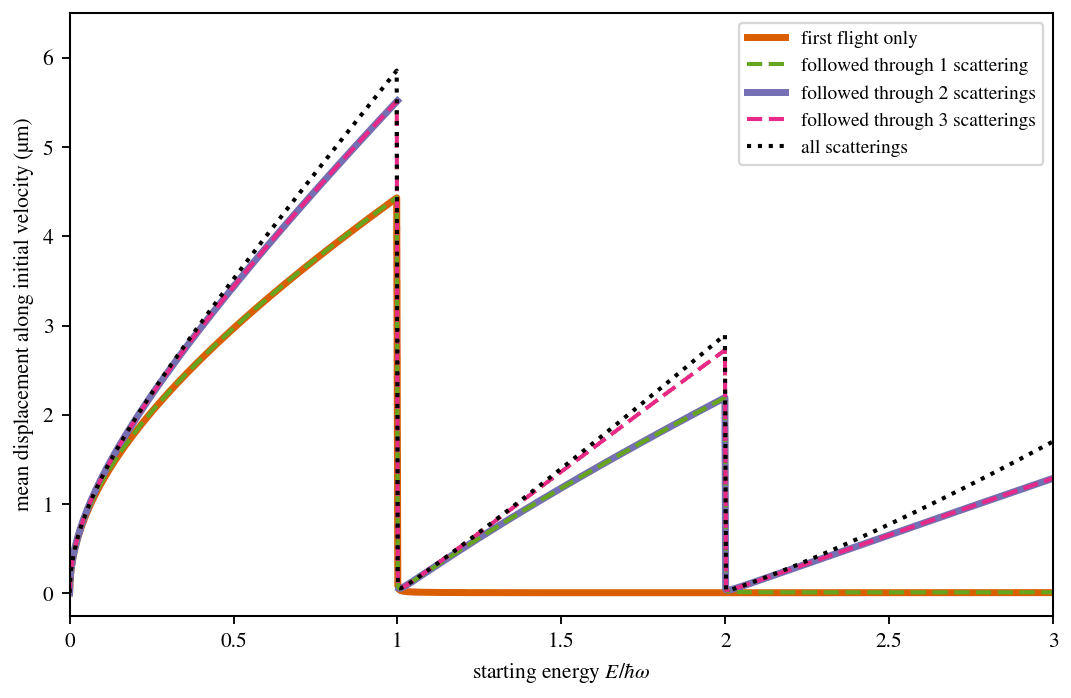

An electron in a model of GaN at 150 K scatters only by absorbing or emitting optical phonons of energy $\hbar\omega$. The program adds up its mean flights, stopping after a chosen number of scatterings. Real GaN has other scatterers, and its scattering events are less cleanly separated.

**1. Start at $E=0.8\,\hbar\omega$. Which added scattering first lifts the curve visibly?**

The second. Below $\hbar\omega$ the electron can't emit, so it flies until a rare absorption. The first scattering puts it above $\hbar\omega$, where emission ends the next flight almost at once. The second returns it to its starting energy, and another long flight begins.

**2. At $E=2.5\,\hbar\omega$, a program stops when one more scattering changes the result by less than 1%. Is that safe?**

No. Blue and magenta coincide there, so it stops, yet the dotted curve lies higher. The third scattering adds only a short flight; the next long one follows the fourth. A better test compares results two scatterings apart.

**3. How much forward motion survives one scattering between energies just below $2\hbar\omega$ and $\hbar\omega$?**

Divide the green peak just below 2 by the orange peak just below 1. The first electron emits almost immediately, then makes the second electron's long flight, but in a new direction. The ratio is therefore the mean cosine of the scattering angle, $c\approx\tfrac12$.

**4. Use $c$ to predict the blue and dotted peaks just below 1. How many scatterings bring the error there under 1%?**

Absorption and emission between these energies share the same $c$, so each pair multiplies the forward contribution by $c^2\approx\tfrac14$. In units of the orange peak, blue should reach $1+\tfrac14$ and dotted

$$1+\tfrac14+\tfrac1{16}+\dots=\tfrac43.$$

Check both against the axis. After $p$ pairs, the missing fraction of the full sum is $(1/4)^{p+1}$: 1.6% for $p=2$, 0.4% for $p=3$. Six scatterings suffice.